## Force maximum in a relaxing oxide that grows parabolically

Oxidation adds stressed material to a film while viscous flow relieves the material already there. The competition gives the force in the film a single extremum in time. Its position is fixed by the relaxation time, and its height by the relaxation time, the growth constant and the stress at formation.

### Premises and conventions

The oxide covers a flat silicon substrate uniformly. Tensile stress is positive. The coordinate $z$ runs from the silicon/oxide interface ($z=0$) to the free surface ($z=h$). The force per width is

$$F(t)=\int_0^{h(t)}\sigma(z,t)\,dz ,$$

where $\sigma$ is the equal in-plane stress in the two lateral directions. The steam exerts a constant pressure $p$, and stresses are measured from the hydrostatic state $-p$. The premises are:

1. Temperature and pressure are constant, and growth starts from zero thickness.
2. Growth is limited by quasi-steady diffusion of water through the oxide. The water concentration is $C$ at the surface and zero at the interface, where new oxide forms.
3. New oxide forms with the constant in-plane stress $\sigma_0$.
4. The substrate is rigid, so the total in-plane strain of a layer does not change after the layer has formed.
5. The oxide is an isotropic Maxwell solid with Young's modulus $E$, Poisson ratio $\nu$ and constant shear viscosity $\eta$. Its viscous flow conserves volume.
6. Strains are small, and $F$ is kept to first order in $\sigma_0/E$.

### Growth law

Let $D_{\mathrm w}$ be the diffusivity of water in the oxide and $N$ the number of water molecules consumed per volume of oxide formed. The quasi-steady flux is $D_{\mathrm w}C/h$, so

$$\frac{dh}{dt}=\frac{D_{\mathrm w}C}{N h}.$$

Multiplying by $2h$ and integrating from $h(0)=0$ gives

$$h(t)=\sqrt{Bt},\qquad B=\frac{2D_{\mathrm w}C}{N}. \tag{1}$$

If the dissolved water obeys Henry's law, $C\propto p$, and $D_{\mathrm w}$ and $N$ do not depend on pressure, then $B\propto p$.

### Relaxation of one layer

Lateral uniformity and equilibrium make $\sigma_{zz}$ independent of $z$. The free surface sets it to zero, relative to the hydrostatic state. The mean normal stress is therefore $2\sigma/3$, and the in-plane deviatoric stress is

$$s=\sigma-\frac{2\sigma}{3}=\frac{\sigma}{3}.$$

The in-plane viscous strain rate is $s/(2\eta)=\sigma/(6\eta)$. The in-plane elastic strain is $(1-\nu)\sigma/E$, apart from a constant due to $p$. By premise 4 the two rates add to zero:

$$\frac{1-\nu}{E}\frac{d\sigma}{dt}+\frac{\sigma}{6\eta}=0 .$$

A layer formed at time $t'$ with stress $\sigma_0$ thus carries, at a later time $t$,

$$\sigma=\sigma_0e^{-(t-t')/\tau},\qquad \tau=\frac{6\eta(1-\nu)}{E}. \tag{2}$$

This $\tau$ is the Maxwell time for equal biaxial stress at fixed in-plane strain.

During relaxation the layer also strains along $z$. The viscous part of that strain is $-2$ times the in-plane viscous strain, and the elastic part is $-2\nu\sigma/E$, again apart from a constant due to $p$. The changes in both parts are proportional to $\sigma_0/E$. Multiplied by a stress proportional to $\sigma_0$, they alter the force at second order. To the order kept, each layer retains the thickness with which it formed.

### Stress profile and force

Label a layer by the oxide thickness $u$ present when it formed. By (1), its formation time is $t'=u^2/B$. Later oxide forms beneath it, so at time $t$ it lies at $z=h-u$. Since $t=h^2/B$, equation (2) gives

$$\sigma=\sigma_0\exp\left(-\frac{h^2-u^2}{B\tau}\right)
=\sigma_0\exp\left[-\frac{z(2h-z)}{B\tau}\right]. \tag{3}$$

The stress is $\sigma_0$ at the interface and has decayed to $\sigma_0e^{-t/\tau}$ at the free surface, where the oldest oxide lies.

The force follows by integrating over $u$, with $|dz|=|du|$:

$$F=\sigma_0e^{-h^2/(B\tau)}\int_0^h e^{u^2/(B\tau)}\,du .$$

Substitute $u=\sqrt{B\tau}\,y$ and define $x=h/\sqrt{B\tau}=\sqrt{t/\tau}$. Then

$$\boxed{F(t)=\sigma_0\sqrt{B\tau}\;D\!\left(\sqrt{t/\tau}\right)},\qquad
D(x)=e^{-x^2}\int_0^x e^{y^2}\,dy, \tag{4}$$

where $D$ is the Dawson function.

### Position and uniqueness of the maximum

The product rule applied to $D$ gives

$$D'(x)=1-2xD(x). \tag{5}$$

With $dx/dt=1/(2x\tau)$, equations (4) and (5) yield

$$\frac{dF}{dt}=\frac{\sigma_0\sqrt{B\tau}}{2x\tau}-\frac{F}{\tau}
=\sigma_0\frac{dh}{dt}-\frac{F}{\tau}. \tag{6}$$

The first term is the force added by growth; the second is the force lost by relaxation. At a stationary point they balance.

To show that there is one such point, first bound $D$ at large $x$. For $0\le y\le x$,

$$x^2-y^2=(x-y)(x+y)\ge x(x-y),$$

and hence

$$0<D(x)\le\int_0^xe^{-x(x-y)}dy=\frac{1-e^{-x^2}}{x}<\frac1x \qquad (x>0).$$

Thus $D(0)=0$, $D$ is positive for $x>0$, and $D\to0$ as $x\to\infty$. By continuity, $D$ attains a maximum at some $x_m>0$. Differentiating (5) gives

$$D''(x)=-2D(x)-2xD'(x).$$

At any stationary point with $x>0$ this becomes $D''=-2D<0$, so each such point is a strict local maximum. Two strict local maxima would require a minimum between them, which is excluded. The stationary point is therefore unique.

Its position solves

$$2x_mD(x_m)=1. \tag{7}$$

For numerical evaluation, insert $D=\sum_{k\ge0}a_kx^{2k+1}$ into (5). This gives $a_0=1$ and $(2k+1)a_k=-2a_{k-1}$, so

$$D(x)=\sum_{k=0}^{\infty}\frac{(-2)^k x^{2k+1}}{(2k+1)!!}
=x\,{}_1F_1\!\left(1;\tfrac32;-x^2\right), \tag{8}$$

where ${}_1F_1$ is Kummer's confluent hypergeometric function. Solving (7) with (8) gives

$$x_m=0.92414,\qquad \frac{t_m}{\tau}=x_m^2=0.8540,\qquad D(x_m)=0.5410.$$

The thickness and force at this time are

$$h_m=x_m\sqrt{B\tau},\qquad
F_m=\sigma_0\sqrt{B\tau}\,D(x_m)=\frac{\sigma_0\sqrt{B\tau}}{2x_m}. \tag{9}$$

For tensile $\sigma_0$ this is a maximum of $F$. For compressive $\sigma_0$ it is a maximum of $|F|$, and $F$ itself has a minimum.

### Mean stress and limiting behaviour

The mean stress is $\bar\sigma=F/h=\sigma_0D(x)/x$. Setting $y=xw$ in the Dawson integral gives

$$\frac{\bar\sigma}{\sigma_0}=\int_0^1e^{-x^2(1-w^2)}\,dw .$$

The integrand decreases with $x$ for every $0\le w<1$, so $|\bar\sigma|$ falls from the start, even while $|F|$ is rising. At the force maximum, (7) gives

$$\frac{\bar\sigma_m}{\sigma_0}=\frac{1}{2x_m^2}=0.585.$$

For $t\ll\tau$, the first two terms of (8) give

$$F\simeq\sigma_0h\left(1-\frac{2t}{3\tau}\right).$$

For $t\gg\tau$, write $xD$ as the quotient of $\int_0^xe^{y^2}dy$ and $e^{x^2}/x$. L'Hôpital's rule gives

$$\lim_{x\to\infty}xD(x)=\lim_{x\to\infty}\frac{1}{2-1/x^2}=\frac12,$$

and therefore

$$F\simeq\frac{\sigma_0B\tau}{2h}.$$

The force then falls inversely with thickness although the film continues to grow.

The passage between these two limits is plotted as the scaled force $F/(\sigma_0\sqrt{B\tau})$ from (4) against $t/\tau$, together with the leading short-time term $\sigma_0h$ and the long-time limit. The force first follows $\sigma_0h$, then bends away from it as relaxation sets in. It crosses the long-time curve exactly at its maximum, $t_m/\tau=0.854$, as (7) requires, and afterwards approaches that curve from above.

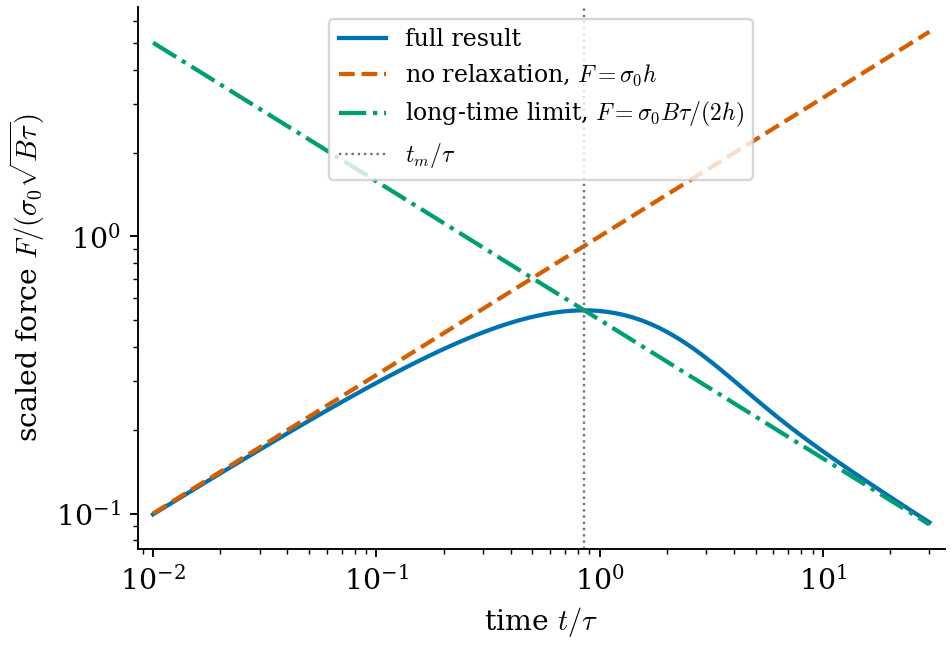

Equation (9) also gives the effect of steam pressure. If $B\propto p$ while $\sigma_0$ and $\tau$ are held fixed, both $h_m$ and $|F_m|$ scale as $\sqrt p$, whereas $t_m$ is unchanged.

### Numerical illustration: high-pressure steam oxidation

Consider a model oxide growing on silicon at 900 °C in steam at 10 atm. The following parameters are assumed for this temperature:

- growth constant 50 nm²/s at a reference pressure of 1 atm, scaled in proportion to pressure;
- stress at formation $\sigma_0=-300$ MPa, which is compressive;
- viscosity $\eta=5.0 \times 10^{13}$ Pa s;
- Young's modulus $E=70$ GPa and Poisson ratio $\nu=0.17$.

The pressure scaling gives $B=500$ nm²/s. Equation (2) gives $\tau=3560$ s, and the force scale is set by $\sqrt{B\tau}=1330$ nm. Equations (4), (7) and (9) then give the values below.

| Time | $t$ (s) | Thickness $h$ (nm) | Force per width $F$ (N/m) |
|---|---:|---:|---:|
| $t_m/4$ | 759 | 616 | −161 |
| $t_m$ | 3040 | 1230 | −216 |
| $4t_m$ | 1.22 × 10⁴ | 2460 | −134 |

The compressive force in the model film is largest at $t_m=3040$ s, when the oxide is 1230 nm thick. Between $t_m$ and $4t_m$ the thickness doubles, yet the magnitude of the force falls from 216 N/m to 134 N/m. These forces apply at the oxidation temperature, before any cooling.